# Residual cobalt after segregation gettering: response to changed conditions

## Model

- Silicon wafer, thickness $L=$ 300 µm, dissolved cobalt, phosphorus gettering layer of thickness $d=$ 1 µm on one face. Total cobalt per area $Q=$ 3 × 10¹² cm⁻², fixed.
- Segregation coefficient (layer over wafer concentration): $K=K_0e^{H/kT}$, assumed $K_0=$ 100, $H=$ 0.6 eV.
- Diffusivity in the wafer: $D=D_0e^{-E_m/kT}$, assumed $D_0=$ 10⁻³ cm²/s, $E_m=$ 0.4 eV.
- Cooling rate $R=-dT/dt=$ 0.1 K/s at the freeze-out temperature $T_f$ defined below. Start in equilibrium at $T_s=$ 1200 K.
- The layer is internally uniform and its interface is in equilibrium. All results are the model's.

The layer is taken to hold all the cobalt, so its concentration is $Q/d$ and

$$C_{eq}(T)=\frac{Q}{dK_0}\,e^{-H/kT}.$$

This requires $L/(Kd)\ll1$. Over all cases below, the largest value of this ratio is 0.018.

The wafer sees the value $C_{eq}$ at the layer and zero flux at the far face. The slowest diffusion mode is $\cos(\pi x/2L)$, with $x$ measured from the far face. Premise: the mean wafer concentration $C$ follows this one mode,

$$\frac{dC}{dt}=-\frac{C-C_{eq}}{\tau},\qquad \tau=\tau_0e^{E_m/kT},\qquad \tau_0=\frac{4L^2}{\pi^2D_0}.$$

## Result

Let $u(t)=\int_t^\infty dt'/\tau$ be the relaxation still to come. Then $dC/du=C-C_{eq}$. Integrating from the end ($u=0$) to the start ($u_s$):

$$C_{res}=C(u_s)e^{-u_s}+\int_0^{u_s}C_{eq}\,e^{-u}\,du .$$

Put $t=0$ at $T_f$. To first order in $t$,

$$\frac1T=\frac1{T_f}+\frac{Rt}{T_f^2}.$$

Use this as the cooling program. Then $1/\tau$ and $C_{eq}$ are exponential in time. With $a=RE_m/(kT_f^2)$ and $T_f$ fixed by $\tau(T_f)=1/a$,

$$u=e^{-at},\qquad C_{eq}=C_{eq}(T_f)\,u^{s},\qquad s=\frac{H}{E_m}.$$

For $u_s\to\infty$:

$$\boxed{C_{res}=\Gamma(1+s)\,C_{eq}(T_f),\qquad \tau(T_f)=\frac{kT_f^2}{RE_m}}$$

With $y=E_m/kT_f$ the freeze-out condition reads

$$y^2e^y=A,\qquad A=\frac{E_m}{kR\tau_0}=\frac{\pi^2D_0E_m}{4kRL^2}.$$

Its solution is $y=2W(\sqrt A/2)$, with $W$ the principal Lambert function.

Baseline: $y=$ 7.68, $T_f=$ 605 K, $C_{res}=$ 3.98 × 10⁹ cm⁻³.

## Question

Each change is made alone, with $Q$ and all other parameters kept. Predict the sign and size of the change in $C_{res}$.

1. Cooling rate raised to 1 K/s.
2. Wafer thickness raised to 600 µm.
3. Gettering layer thickened to 2 µm.
4. Layer with assumed $H=$ 0.8 eV, same $K_0$.
5. Start temperature raised to 1300 K, again in equilibrium.

## Answer by reasoning

**Changes 1 and 2: up.** Faster cooling leaves less time, and a thicker wafer needs more. Both freeze the exchange at a higher $T_f$, where $C_{eq}$ is larger. Since $R$ and $L$ enter through $RL^2$, doubling $L$ acts like quadrupling $R$. Change 2 is therefore weaker than the tenfold change 1.

The freeze-out at a higher $T_f$ is seen by plotting the mean wafer concentration $C$ against temperature in the exponential cooling program, for $R=$ 0.1 and 1 K/s, with $L=$ 300 µm, $d=$ 1 µm, $H=$ 0.6 eV and a start in equilibrium at 1200 K. Each curve departs from $C_{eq}$ above its own $T_f$ and levels off below it. The faster cooling departs earlier and ends at the higher residual concentration.

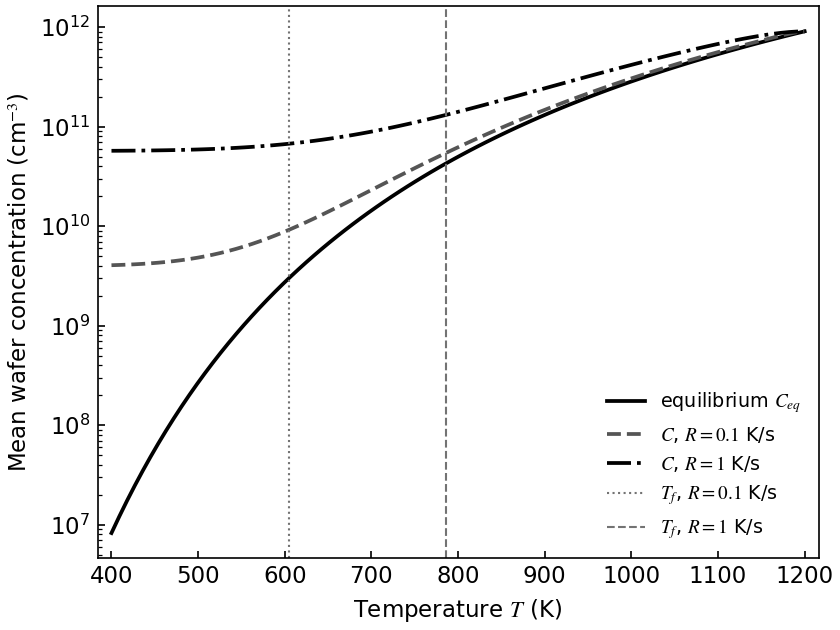

For the size, differentiate $y+2\ln y=\ln A$:

$$\frac{d\ln C_{res}}{d\ln R}=\frac{s\,y}{y+2}.$$

The baseline exponent is 1.19. It predicts factors of about 15.5 for change 1 and 5.21 for change 2. These are upper estimates: $y$ falls as $RL^2$ rises, and the exponent falls with it.

**Change 3: down, by half.** The same cobalt in twice the layer thickness halves $Q/d$. The wafer mode does not contain $d$, so $T_f$ stays.

**Change 4: down.** Two effects compete.

- $s$ rises from $3/2$ to $2$, so $\Gamma(1+s)$ rises from $3\sqrt\pi/4$ to $2$. This is less than a doubling, because $3\sqrt\pi/4>1$.
- $C_{eq}(T_f)$ is multiplied by $e^{-y/2}$, which is below $1/2$ when $y>2\ln2$. The baseline $y$ satisfies this.

The product is below 1. $T_f$ stays, since $H$ is absent from $\tau$.

**Change 5: up, by a tiny amount.** The wafer starts with more cobalt, but that memory is suppressed by $e^{-u_s}$.

## Answer by calculation

For changes 1 to 4, insert the new parameters into the boxed result. As a check on the exponential program, also solve the one-mode equation for a linear ramp $T=T_s-Rt$, continued formally to 0 K. With $x=E_m/kT$ from here on, integration by parts gives

$$C_{res}=\frac{Q}{dK_0}\,s\int_{x_s}^{\infty}e^{-sx-u(x)}dx,\qquad u(x)=A\int_x^\infty\frac{e^{-x'}}{x'^2}dx'.$$

| Change | $T_f$ (K) | Factor on $C_{res}$, boxed result | Factor, linear ramp |
|---|---|---|---|
| 1. $R$ to 1 K/s | 787 | 14.4 | 14.5 |
| 2. $L$ to 600 µm | 704 | 5.07 | 5.09 |
| 3. $d$ to 2 µm | 605 | 0.500 | 0.500 |
| 4. $H$ to 0.8 eV | 605 | 0.0324 | 0.0303 |

The signs agree in both columns. For the baseline itself, the linear ramp gives 1.07 times the boxed value.

For change 5, keep $u_s=e^{y-x_s}$ finite in the exponential program. Integration by parts gives

$$C_{res}=\Gamma(1+s)\,C_{eq}(T_f)\left[1-\frac{\Gamma(s,u_s)}{\Gamma(s)}\right],$$

where $\Gamma(s,u_s)=\int_{u_s}^\infty v^{s-1}e^{-v}dv$. The starting wafer concentration rises by a factor 1.56, while the residual rises by a fraction 2.0 × 10⁻¹⁹.

The same bracket tests the limit $u_s\to\infty$ for change 1, where freeze-out lies closest to the start. The omitted fraction there is 0.0016.

**Conclusion.** In this model, slower cooling, a thinner wafer, a thicker layer and a larger $H$ each lower the residual cobalt. A hotter start leaves it nearly unchanged, because the wafer re-equilibrates before it reaches $T_f$.